Student: I am stuck on the second-order energy of a Dirac electron when the nuclear charge changes. It contains the sum of |⟨k|1/r|n⟩|²/(E_k − E_n) over infinitely many bound states and two continua. For 1s this is supposed to be m/(2γ³), with γ = √(1 − Z²α²). How can one get that without a single continuum wave function?

Lecturer: By writing the sum as a matrix element of the reduced Green function, and proving that this operator turns (1/r)|n⟩ into the derivative of |n⟩ with respect to the coupling strength. We set ħ = c = 1 and take one electron of mass m in the field of a fixed point charge:

H(a) = H₀ − a/r,   a = Zα.   (1)

Here H₀ is the free Dirac Hamiltonian, α is the fine-structure constant, and energies include the rest energy. We treat a as a continuous parameter with 0 < a < 1/2. A prime on a state or a quantity denotes ∂/∂a at fixed r and m.

Student: Why stop at 1/2, when γ stays real up to a = 1?

Lecturer: Because we shall differentiate an eigenvector, and in this range the justification is short. Hardy's inequality in three dimensions says ‖φ/r‖ ≤ 2‖pφ‖, with p the momentum operator. Since H₀² = p² + m², it follows that

‖(a/r)φ‖ ≤ 2a‖H₀φ‖.

For 2a < 1 the Kato–Rellich theorem then makes H(a) self-adjoint on the domain D of H₀, the same domain for every a. Hardy's inequality also makes (1/r)φ normalisable for every φ in D. Finally, H is linear in a on this fixed domain, so the analytic perturbation theorem of Rellich and Kato applies: an isolated simple eigenvalue is analytic in a, and its normalised eigenvector can be chosen analytic, with a Taylor series that converges in norm.

Student: The theorem needs a simple eigenvalue. But 1s has two spin states, and 2s has the same energy as 2p with j = 1/2.

Lecturer: So we separate the angles first. In the standard representation, write the upper half of the spinor as P(r)Ω(κ, μ)/r and the lower half as iQ(r)Ω(−κ, μ)/r. The Ω are normalised spherical spinors, with phases such that the radial component of the Pauli spin vector turns Ω(κ, μ) into −Ω(−κ, μ). The Dirac quantum number κ is −1 for s states, and μ is the projection of the total angular momentum. Both H and 1/r leave κ and μ unchanged, so we work within one channel (κ, μ). There H acts on the pair (P, Q), whose squared norm is the integral of |P|² + |Q|² over r, as

H = J d/dr + mσ₃ + (κ/r)σ₁ − a/r,   (2)

where J(P, Q) = (−Q, P), σ₃(P, Q) = (P, −Q) and σ₁(P, Q) = (Q, P).

I take the Dirac–Coulomb spectrum as known: in each channel there are the continua E ≤ −m and E ≥ m, and isolated levels between 0 and m that accumulate at m. These levels are simple. Indeed, for two solutions at the same energy, (2) shows that P₁Q₂ − P₂Q₁ has zero derivative in r. If both are normalisable, this constant is integrable from 0 to ∞, so it is zero and the solutions are proportional. Because (2) has real coefficients, we can choose the normalised bound state |n⟩ with real P and Q, continuous in a.

Student: Then define the Green function. It has a pole at the very energy where I need it.

Lecturer: Our sign convention is G(E) = (H − E)⁻¹. By the spectral theorem,

G(E) = Σ_k |k⟩⟨k|/(E_k − E),   (3)

where Σ_k means the sum over the bound states of the channel plus the integrals over both continua, with continuum states normalised to delta functions. Let Π = |n⟩⟨n|, and let Δ > 0 be the distance from E_n to the rest of the spectrum in the channel. Splitting off the term k = n gives

G(E) = Π/(E_n − E) + R(E).

The remainder R(E) is bounded and analytic for |E − E_n| < Δ, since each of its denominators has modulus at least Δ − |E − E_n|. Now multiply by E − E_n:

(E − E_n)G(E) = −Π + (E − E_n)R(E).   (4)

The right side is analytic at E_n and defines the left side there. Its derivative with respect to E is R(E) + (E − E_n)dR/dE, because Π does not depend on E. At E = E_n the second term vanishes, and we obtain the reduced Green function

G_red = d/dE [(E − E_n)G(E)] at E = E_n
      = Σ_(k≠n) |k⟩⟨k|/(E_k − E_n).   (5)

It is a bounded Hermitian operator of norm 1/Δ.

Student: It cannot be the inverse of H − E_n, because that operator annihilates |n⟩.

Lecturer: It is the inverse on the states orthogonal to |n⟩. Applying H − E_n to (5) cancels each denominator and leaves the sum of |k⟩⟨k| over k ≠ n. By completeness,

(H − E_n)G_red = 1 − Π,   G_red|n⟩ = 0.   (6)

The same cancellation gives G_red(H − E_n) = 1 − Π on D. The first equation in (6) would still hold if we added an operator |n⟩⟨φ| to G_red. Definition (5) removes this freedom, because it makes every vector in the range of G_red orthogonal to |n⟩.

Student: You used the negative-energy continuum in that completeness relation. I am describing an electron, so why can't I drop it?

Lecturer: Our problem is the eigenvalue problem of the one-particle operator (1), and the states |k⟩ serve as a basis in which to expand its changed eigenvector. If Λ is the projector on the lower continuum, dropping that continuum would turn the right side of (6) into 1 − Π − Λ. The next step needs 1 − Π, so the lower continuum stays.

For that step, differentiate (H − E_n)|n⟩ = 0 with respect to a. With H′ = −1/r the product rule gives

(H − E_n)|n′⟩ = (1/r + E_n′)|n⟩.   (7)

Student: H is unbounded. You know that |n′⟩ is normalisable, but how do you know that H can act on it?

Lecturer: Take any fixed φ in D. The scalar ⟨(H − E_n)φ|n⟩ vanishes for every a, and both of its factors are differentiable in norm. Its derivative gives

⟨(H − E_n)φ|n′⟩ = ⟨φ|(1/r + E_n′)|n⟩.

The vector (1/r + E_n′)|n⟩ is normalisable by Hardy's inequality. By the definition of the adjoint, |n′⟩ therefore lies in the domain of the adjoint of H − E_n. That domain is D, because H is self-adjoint, and (7) follows.

Now use (7) twice. Its scalar product with |n⟩ has zero on the left, which yields the Hellmann–Feynman relation

E_n′ = −⟨n|1/r|n⟩.   (8)

Next apply G_red to (7). On the left we get (1 − Π)|n′⟩. On the right the term with E_n′ disappears, since G_red|n⟩ = 0. Hence

G_red(1/r)|n⟩ = |n′⟩ − |n⟩⟨n|n′⟩.

Differentiating ⟨n|n⟩ = 1 shows that the real part of ⟨n|n′⟩ is zero, and its imaginary part is zero because P and Q are real. We are left with

G_red(1/r)|n⟩ = ∂|n⟩/∂a.   (9)

Student: I could multiply |n⟩ by a phase that depends on a. Your left side would just acquire that phase, but the right side would gain a new term.

Lecturer: A factor exp(iθ(a)) adds iθ′ times the new state to the derivative, and the subtracted term in the line before (9) removes it again. That line holds for any differentiable phase. Equation (9) itself requires ⟨n|n′⟩ = 0, which our real, normalised states satisfy.

Your sum now follows. By (5) and (9),

S = Σ_(k≠n) |⟨k|1/r|n⟩|²/(E_k − E_n)
  = ⟨n|(1/r)G_red(1/r)|n⟩ = ⟨n|1/r|n′⟩.   (10)

It converges absolutely, because the numerators add up to at most ⟨n|1/r²|n⟩ and no denominator is smaller than Δ in modulus. States of other channels have zero matrix elements with (1/r)|n⟩. Thus S is also the sum over the states of all channels with E_k ≠ E_n, and the degenerate partners you named are not coupled.

Student: That still contains the derivative of a wave function. How does it become a derivative of the energy, and where does the factor 1/2 come from?

Lecturer: Compare the couplings a and a + δ, for which H(a + δ) − H(a) = −δ/r. Take the matrix element of this operator equation between ⟨n(a)| and |n(a + δ)⟩, letting each Hamiltonian act on its own eigenvector:

[E_n(a + δ) − E_n(a)] ⟨n(a)|n(a + δ)⟩ = −δ ⟨n(a)|1/r|n(a + δ)⟩.   (11)

The overlap on the left is 1 + O(δ²), since ⟨n|n′⟩ = 0. On the right, let 1/r act on the bra and insert the Taylor series of the ket. Then

E_n′δ + (1/2)E_n″δ² = −δ⟨n|1/r|n⟩ − δ²⟨n|1/r|n′⟩ + O(δ³).

The terms linear in δ repeat (8). The quadratic terms, together with (10), give

S = −(1/2) d²E_n/da².   (12)

The 1/2 is the Taylor coefficient. Equations (6), (9) and (12) hold for every bound state of (1) in our range of a.

Student: Now show me the 1s case, starting from (2).

Lecturer: Put κ = −1, γ = √(1 − a²) and x = 2mar. Define A = √((1 + γ)/2) and B = √((1 − γ)/2), so that A² + B² = 1, A² − B² = γ and 2AB = a. Consider the two pairs

u = f(r)(A, −B),   v = Ju = f(r)(B, A),
f(r) = √(2ma/Γ(2γ + 1)) x^γ exp(−x/2).   (13)

At each r they are orthogonal and both have length f. Euler's integral for the gamma function shows that f² integrates to 1. The relations between A and B give σ₃u = γu + av and σ₁u = −au + γv. With the abbreviation K = mσ₃ − σ₁/r we therefore have

Ku = (mγ + a/r)u + (ma − γ/r)v.   (14)

Also df/dr = (γ/r − ma)f, so J du/dr = (γ/r − ma)v. In Hu = J du/dr + Ku − (a/r)u, the terms in v cancel and so do the terms in a/r, leaving Hu = mγu. This nodeless solution is the 1s state, and from here on |n⟩ stands for u.

Since γ′ = −a/γ, the derivatives of E_n = mγ are

E_n′ = −ma/γ,   E_n″ = −m/γ − ma²/γ³ = −m/γ³,

where the last step uses γ² + a² = 1. Equation (12) gives

S(1s) = m/(2γ³).   (15)

Student: At least the sign was predictable. For a ground state all the denominators are positive.

Lecturer: Here they are not: the lower continuum lies below 1s, so its denominators are negative and its contribution to S is zero or negative. The positive sign of the total is a result of (15). It follows that the other bound states and the upper continuum together contribute at least m/(2γ³).

Student: You got (15) from the energy, without ever using the function on the right of (9). I want to see that function solve the inhomogeneous equation and reproduce the sum.

Lecturer: Differentiate (13) at fixed r. Up to a constant,

ln f = (γ + 1/2) ln(2ma) + γ ln r − mar − (1/2) ln Γ(2γ + 1).

Call its derivative with respect to a w, and write ψ for the digamma function, the derivative of ln Γ. For the constant factors, 2AA′ = γ′/2 and 2BB′ = −γ′/2, which with a = 2AB give A′ = −B/(2γ) and B′ = A/(2γ). Hence

u′ = wu − v/(2γ),
w = (2γ + 1 − x)/(2a) − (a/γ)[ln x − ψ(2γ + 1)].   (16)

Apply H − E_n to the two terms separately. Since (H − E_n)u = 0, the first term leaves the derivative of w:

(H − E_n)(wu) = (dw/dr)Ju = −[m + a/(γr)]v.

For the second, note that J anticommutes with K and commutes with the rest of H. Therefore (H − E_n)Ju = −2JKu. Using (14) with Ju = v and Jv = −u,

(H − E_n)v = 2(ma − γ/r)u − 2(mγ + a/r)v.

Multiply this by −1/(2γ) and add it to the previous equation. The terms in v cancel, and

(H − E_n)u′ = (1/r − ma/γ)u,   (17)

which is (7) with E_n′ = −ma/γ.

Student: But w contains ln x, which diverges at the origin. How can wu be an admissible correction?

Lecturer: The logarithm is the derivative of the power r^γ, whose exponent depends on a. Our expansion is an expansion in norm, and for that w need not be bounded. Near the origin u′ behaves as r^γ ln r, so u′/r and du′/dr behave as r^(γ − 1) ln r. Their squares are integrable for γ > 1/2, and a < 1/2 gives γ > √3/2. At large r everything decays exponentially, so u′ lies in D.

For the integrals, let ⟨…⟩ denote the average with weight f² dr = x^(2γ) exp(−x) dx/Γ(2γ + 1). Euler's integral and its derivative with respect to t give, for t > −2γ − 1,

⟨x^t⟩ = Γ(2γ + 1 + t)/Γ(2γ + 1),
⟨x^t ln x⟩ = ⟨x^t⟩ ψ(2γ + 1 + t).   (18)

In particular ⟨x⟩ = 2γ + 1 and ⟨ln x⟩ = ψ(2γ + 1), so ⟨w⟩ = 0. Since u and v are orthogonal at each r, this means ⟨n|n′⟩ = 0. Applying G_red to (17) then confirms (9) for the explicit function (16).

With t = −1 we get ⟨1/x⟩ = 1/(2γ), so ⟨1/r⟩ = ma/γ, in agreement with (8). The sum (10) is ⟨w/r⟩ = 2ma⟨w/x⟩, and (18) gives

⟨w/x⟩ = (1/(2a))[(2γ + 1)/(2γ) − 1] − (a/(2γ²))[ψ(2γ) − ψ(2γ + 1)].

The recurrence ψ(2γ + 1) = ψ(2γ) + 1/(2γ) reduces this to 1/(4aγ) + a/(4γ³). Thus

S = m/(2γ) + ma²/(2γ³) = m/(2γ³).

This is (15) again, and the logarithm you objected to supplies the second of the two terms.

Student: If the energy is known in closed form anyway, what does (9) give me beyond (12)?

Lecturer: It gives the change of the state. Its squared norm evaluates a second spectral sum,

M = Σ_(k≠n) |⟨k|1/r|n⟩|²/(E_k − E_n)² = ⟨n′|n′⟩.

Because (1 − Π)|n(a + δ)⟩ = δ|n′⟩ + O(δ²), the weight of the changed state outside the original one is Mδ² + O(δ³).

For 1s, (16) gives M = ⟨w²⟩ + 1/(4γ²). By (18), the variance of x is 2γ + 1, and the covariance of x and ln x is (2γ + 1)[ψ(2γ + 2) − ψ(2γ + 1)] = 1. A second derivative with respect to t shows that the variance of ln x is ψ₁(2γ + 1), where the trigamma function ψ₁ is the derivative of ψ. Squaring w and averaging, we find

M = (2γ + 1)/(4a²) + 1/γ + (a²/γ²)ψ₁(2γ + 1) + 1/(4γ²).   (19)

Student: Then put in numbers for a screened 1s electron in Cu²⁸⁺. That ion has a single electron, though, so what does the screening?

Lecturer: The ion with Z = 29 and a point nucleus is our unperturbed problem. Screening enters as a model: we add the repulsive potential sα/r, which replaces Z by the effective charge Z − s. We take an assumed screening constant s = 0.3, so the shifts we compute belong to this model. The change of coupling is δ = −sα.

Restore c by reading m as mc² and 1/r as ħc/r, so that S is an energy. Taylor's theorem, with (8), (12) and (15), gives

E_n(a + δ) − E_n(a) = −mc²aδ/γ − Sδ² + ρ.   (20)

One more differentiation gives E_n‴ = −3mc²a/γ⁵, so Lagrange's form of the remainder is

ρ = −mc²ξδ³/[2(1 − ξ²)^(5/2)],

for some ξ between a + δ and a. Since δ is negative and ξ/(1 − ξ²)^(5/2) increases with ξ, the remainder is positive and lies between its values at those two ends.

With 1/α = 137.036 and mc² = 510.999 keV, we have a = 0.21162 and δ = −0.002189, so both couplings lie in the permitted range. Then γ = 0.97735, the unscreened binding energy is mc²(1 − γ) = 11.573 keV, and the sum over all other states is

S = mc²/(2γ³) = 273.68 keV.

This is 1/γ³ = 1.071 times the value mc²/2 that S approaches as a tends to zero. The terms of (20) are

first order: −mc²aδ/γ = 242.22514 eV,
second order: −Sδ² = -1.31163 eV,
together: 240.91351 eV.

Student: I can test that against the closed form. Evaluating mc²[√(1 − (a + δ)²) − γ] gives 240.91414 eV, which is larger than your total by 0.634 meV. Does your remainder account for that?

Lecturer: The two ends of the interval give 0.628 meV < ρ < 0.636 meV, and your difference lies between them. For the state, (19) gives M = 17.80, so to leading order the screened orbital has a weight Mδ² = 8.53 × 10⁻⁵ outside the unscreened 1s state. In this model, screening raises the 1s level by 242.2 eV with the orbital held fixed, and the change δ·G_red(1/r)|n⟩ of the orbital takes back 1.31 eV in second order.

Against the closed form we can compare three approximations to the shift, plotting the modulus of each error as a function of s at fixed Z = 29, with our assumed s = 0.3 marked. First order alone leaves an error that grows nearly as s², and a second-order term with the small-a value mc²/2 in place of S lowers this error but leaves the slope almost unchanged. Only the full sum S = mc²/(2γ³) removes the quadratic error and leaves the remainder ρ, which grows nearly as s³.

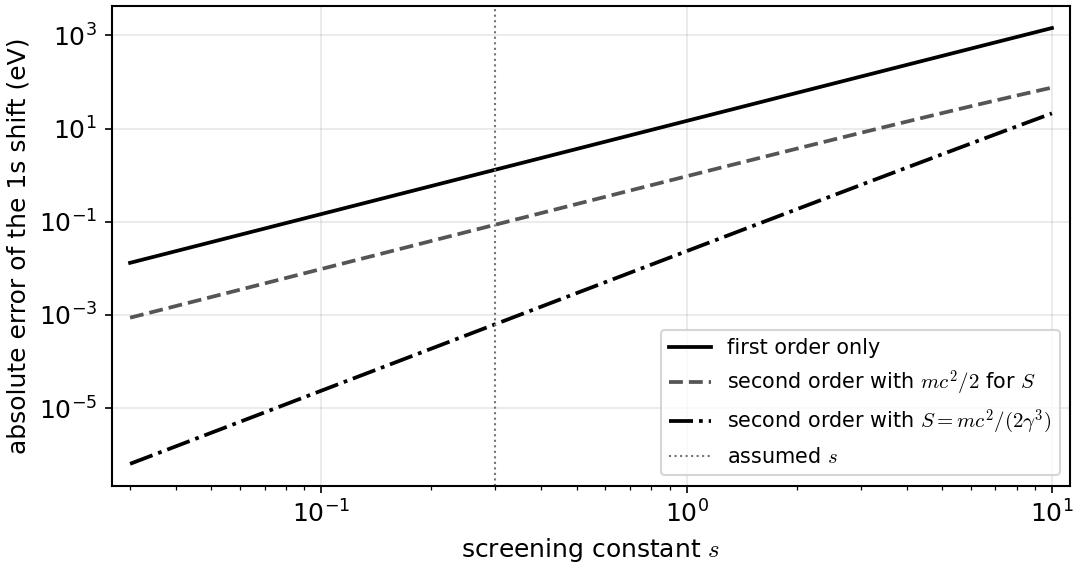

